# The quartet that was said to live for ever

**Conventions.** $\mathbf L$, $\mathbf S$ and $\mathbf J$ are in units of $\hbar$. A width $\Gamma$ is a full width, so a population decays at the rate $\Gamma/\hbar$ and $\tau=\hbar/\Gamma$. Continuum states are normalised per unit energy. The model of Be⁻ places the term $1s^2 2s2p^2\;{}^4P$ above the limit Be $2s^2\;{}^1S_0$ and below all other limits, and it leaves out photon emission.

## The wrong attempt

**Lecturer:** What goes on the board first is wrong. Write it out anyway, and number the lines.

**Student:** I take the $J=5/2$ level and ask how many ions survive for 200 ns.

1. The Coulomb repulsion commutes with $\mathbf L$, $\mathbf S$ and parity, hence also with $\mathbf J$.
2. The open continuum is $2s^2\,({}^1S_0)\,\varepsilon\ell$. It has $S=1/2$, $L=\ell$ and parity $(-1)^\ell$.
3. The quartet has $S=3/2$, $L=1$ and even parity. No open channel matches, so the Coulomb matrix element vanishes.
4. **(Wrong.)** Therefore $\Gamma=0$, $\tau=\infty$, and every ion survives.

**Lecturer:** Lines 1 to 3 stand. Line 3 even holds twice over. Spin forbids the decay, and so does parity: with a ${}^1S$ core, $L=1$ requires $\ell=1$, which is odd. An even $P$ term has unnatural parity for this continuum.

**Student:** Two locks on the door, then. Why isn't line 4 safe?

## The symptom

**Lecturer:** You chose "the $J=5/2$ level". Does it differ in energy from $J=3/2$?

**Student:** Of course. I use the spin-orbit operator $H_{so}=\zeta\sum_i \mathbf l_i\cdot\mathbf s_i$ over the $2p$ electrons, with an assumed $\zeta=$ 0.2 meV.

**Lecturer:** Find the interval. The state with $M_J=5/2$ is a single determinant,
$$|{}^4P_{5/2}\rangle=|p_{1}{\uparrow}\;p_{0}{\uparrow}\;s{\uparrow}|.$$

**Student:** The diagonal part is $\zeta\sum m_\ell m_s=\zeta/2$. Within the term $H_{so}$ acts as $A\,\mathbf L\cdot\mathbf S$, and here $\mathbf L\cdot\mathbf S=3/2$, so $A=\zeta/3$. The interval is
$$E_{5/2}-E_{3/2}=\tfrac52A=\tfrac56\zeta,$$
or 0.167 meV.

**Lecturer:** That contradicts line 4. If the Hamiltonian commuted with $\mathbf L$ and $\mathbf S$ separately, all twelve states of the term would share one energy. Your nonzero interval requires an operator that breaks those two symmetries. You used it to split the levels and dropped it when you computed the decay.

## The faulty line

**Student:** So the fault is the "therefore" in line 4?

**Lecturer:** Yes. Line 3 gives zero for the Coulomb matrix element. Line 4 gives zero for the matrix element of the whole Hamiltonian. The magnetic interactions conserve $\mathbf J$ and parity, but not $\mathbf L$ and $\mathbf S$ separately. Redo the matching with $J$ and parity. The core has $J=0$, so the outgoing electron carries $j=J$, and even parity requires even $\ell$.

| Level | Open channel with the same $J$ and parity |
|---|---|
| ${}^4P_{1/2}$ | $2s^2\,\varepsilon s_{1/2}$ |
| ${}^4P_{3/2}$ | $2s^2\,\varepsilon d_{3/2}$ |
| ${}^4P_{5/2}$ | $2s^2\,\varepsilon d_{5/2}$ |

**Student:** But $H_{so}$ moves one electron. Going from $2s2p^2$ to $2s^2\varepsilon d$ changes two orbitals. Your operator can't do it.

**Lecturer:** Not in one step, with orthogonal orbitals. There are two routes. In the first, $H_{so}$ mixes the quartet with a doublet of the same configuration, and the Coulomb repulsion ejects the electron from that doublet. In the second, the two-electron magnetic operators, spin-spin and spin-other-orbit, connect the quartet to the continuum directly.

## The mended derivation

**Student:** Which doublet?

**Lecturer:** For $J=5/2$ the configuration offers one, ${}^2D_{5/2}$. Its state with $M_J=5/2$ is
$$|{}^2D_{5/2}\rangle=|p_{1}{\uparrow}\;p_{1}{\downarrow}\;s{\uparrow}|.$$
The two determinants differ by $p_0{\uparrow}\to p_1{\downarrow}$. The part $\tfrac12\zeta\,l_+s_-$ makes that change, and $l_+$ contributes $\sqrt2$:
$$W=\langle{}^2D_{5/2}|H_{so}|{}^4P_{5/2}\rangle=\frac{\zeta}{\sqrt2}.$$

**Student:** And ${}^2D$ decays through the Coulomb repulsion, because $2s^2\varepsilon d$ is also an even ${}^2D$.

**Lecturer:** Right. Let ${}^2D$ lie $\Delta$ above the quartet, and put the quartet at zero energy. Let $V_D$ be the Coulomb amplitude from ${}^2D$ to the continuum, and $V_P$ the direct magnetic amplitude from ${}^4P$. Choose phases that make both real, and define
$$G=\sqrt{2\pi}\,V_D,\qquad g=\sqrt{2\pi}\,V_P,\qquad \Gamma_D=G^2 .$$
Take both amplitudes as independent of energy. Absorb the real level shifts in the energies, and take $W$ as the whole real coupling. Eliminating the continuum then adds $-i\pi V_iV_j$ to the two-level Hamiltonian:
$$E\,c_P=-\tfrac i2g^2\,c_P+\left(W-\tfrac i2gG\right)c_D,$$
$$E\,c_D=\left(W-\tfrac i2gG\right)c_P+\left(\Delta-\tfrac i2G^2\right)c_D .$$

**Student:** Now I solve the second equation for $c_D$ and substitute?

**Lecturer:** Yes. To second order in $W$ and $g$ you may set $E=0$ in the second equation. This gives
$$E=-\frac i2g^2+\frac{\left(W-\tfrac i2gG\right)^2}{-\Delta+\tfrac i2G^2}
=\frac{W^2+ig\left(\tfrac12g\Delta-WG\right)}{-\Delta+\tfrac i2G^2}.$$
The terms in $g^2G^2$ have cancelled in the last numerator. Since $c_P\propto e^{-iEt/\hbar}$, the width is $\Gamma=-2\,\mathrm{Im}\,E$:
$$\Gamma=\frac{(g\Delta-WG)^2}{\Delta^2+\Gamma_D^2/4}.$$
With the mixing coefficient $\beta=-W/\Delta$ and the ratio of the two routes $q=g/(\beta G)$,
$$\boxed{\;\Gamma({}^4P_{5/2})=\frac{\beta^2\,\Gamma_D\,(1+q)^2}{1+(\Gamma_D/2\Delta)^2}\;}$$

**Student:** So the routes add as amplitudes. I can't just add two widths.

**Lecturer:** Correct. They end in the same channel, so they interfere, and the sign of $q$ matters.

Adding the amplitudes is compared here with adding the two widths, as $q$ varies at fixed $\beta$, $\Gamma_D$ and $\Delta$; both results are divided by the width from mixing alone. For positive $q$ the true width lies above the sum of the widths, and for negative $q$ it lies below. At $q=-1$ the two routes cancel and the width vanishes, while the sum of the widths would be twice that from mixing alone.

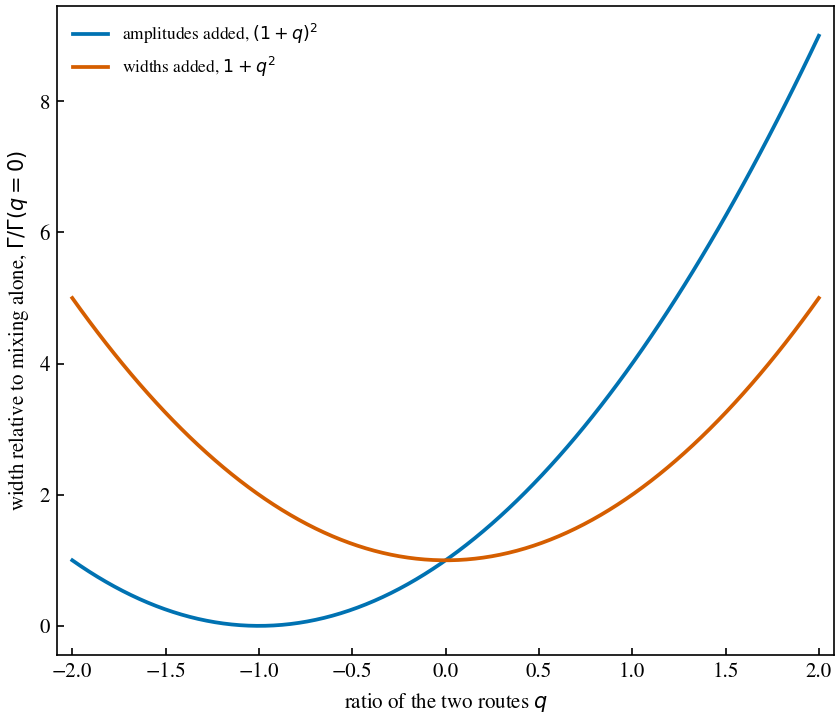

## The size of the error

**Student:** Numbers, please. I suspect this is a correction to nothing.

**Lecturer:** Assume $\Delta=$ 1 eV, $\Gamma_D=$ 0.2 eV and $q=$ 0.2. Together with your $\zeta$ these define the model; its results are not measured properties of Be⁻.

- Mixing probability: $\beta^2=$ 2.00 × 10⁻⁸
- Width: $\Gamma=$ 5.70 × 10⁻⁹ eV
- Lifetime: $\tau=$ 115 ns
- Fraction left after 200 ns: $e^{-t/\tau}=$ 0.177

Your line 4 gave a surviving fraction of 1. It overcounts the survivors by a factor of 5.66.

**Student:** The mixing is minute, yet the answer changes completely.

**Lecturer:** The mixing multiplies a fast Coulomb decay, and the waiting time exceeds the resulting lifetime. Compare $\Gamma$ with $\hbar/t$, which is 3.29 × 10⁻⁹ eV, rather than with the energies of the levels.

**Student:** Could I at least drop the direct magnetic route?

**Lecturer:** In this model that would divide the width by $(1+q)^2=$ 1.44.

## What grows with $Z$

**Student:** Then the same term in the heavier five-electron ions must decay faster still.

**Lecturer:** Test the energy first. With hydrogenic orbitals, in hartree, $2s2p^2\to2s^2\varepsilon\ell$ leaves $\varepsilon=-Z^2/8$. At leading order in $Z$ the channel is closed. Take a term with a K vacancy, $1s2s2p\;{}^4P$, which is odd. Its decay to $1s^2\varepsilon\ell$ releases
$$\varepsilon=-\frac{Z^2}{8}-\frac{Z^2}{8}+\frac{Z^2}{2}=\frac{Z^2}{4}>0 .$$

**Student:** And the widths?

**Lecturer:** Use atomic units, nonrelativistic hydrogenic orbitals and $r=\rho/Z$. Relative to a bound orbital, one normalised per unit energy brings a factor $1/Z$.

- **Coulomb decay.** The operator $1/r_{12}$ scales as $Z$, so the amplitude scales as $Z^0$ and $A_a\propto Z^0$.
- **Direct magnetic decay.** The operators scale as $\alpha^2Z^3$, so the amplitude scales as $\alpha^2Z^2$ and the rate as $\alpha^4Z^4$.
- **Decay through spin-orbit mixing.** For $2p$, $\zeta=\tfrac12\alpha^2Z\langle r^{-3}\rangle=\alpha^2Z^4/48$. Term separations within the configuration scale as $Z$. Hence $\beta\propto\alpha^2Z^3$, and for small $\beta$ the rate scales as $\alpha^4Z^6$.

In $1s2s2p$ the levels ${}^4P_{1/2}$ and ${}^4P_{3/2}$ can mix with ${}^2P$ of equal $J$. Within the configuration ${}^4P_{5/2}$ has no doublet partner, so it uses the direct spin-spin route to $1s^2\varepsilon f_{5/2}$. Doubling $Z$ multiplies the mixing rate by $2^6$ and the direct rate by $2^4$.

**Student:** Where does the fluorescence yield come in?

**Lecturer:** For a K vacancy whose Coulomb decay is allowed. An electric-dipole rate scales as $\omega^3r^2$, so $A_r\propto(Z^2)^3Z^{-2}=Z^4$. With $A_a$ independent of $Z$,
$$Y=\frac{A_r}{A_r+A_a}=\frac{Z^4}{Z^4+a},\qquad a=\frac{A_aZ^4}{A_r}.$$
For an assumed $a=$ 10⁶, the model yield is 0.0370 at $Z=14$ and reaches one half at $Z=$ 31.6. For the metastable quartets $A_a$ depends on $Z$, so this $a$ cannot be carried over to them.

**Student:** And the rule $\Gamma_n\nu^3=\text{const}$?

**Lecturer:** That belongs to a Rydberg series on a core of charge $z\geq1$, with $E_n=E_\infty-z^2\mathrm{Ry}/\nu^2$ and a constant quantum defect. Near the core, a high bound orbital is the energy-normalised threshold orbital times $\sqrt{dE/d\nu}$. Since
$$\frac{dE}{d\nu}=\frac{2z^2\,\mathrm{Ry}}{\nu^3},$$
an allowed decay driven near the core has $\Gamma_n\propto\nu^{-3}$. In Be⁻ the outer electron leaves a neutral core, $z=0$, so this derivation supplies no such series.

**Student:** Then my corrected line 4 reads: "The Coulomb width is zero; the total width follows from the channels with the same $J$ and parity."

**Lecturer:** And for ${}^4P_{5/2}$ in our model, that width gives 115 ns in place of infinity.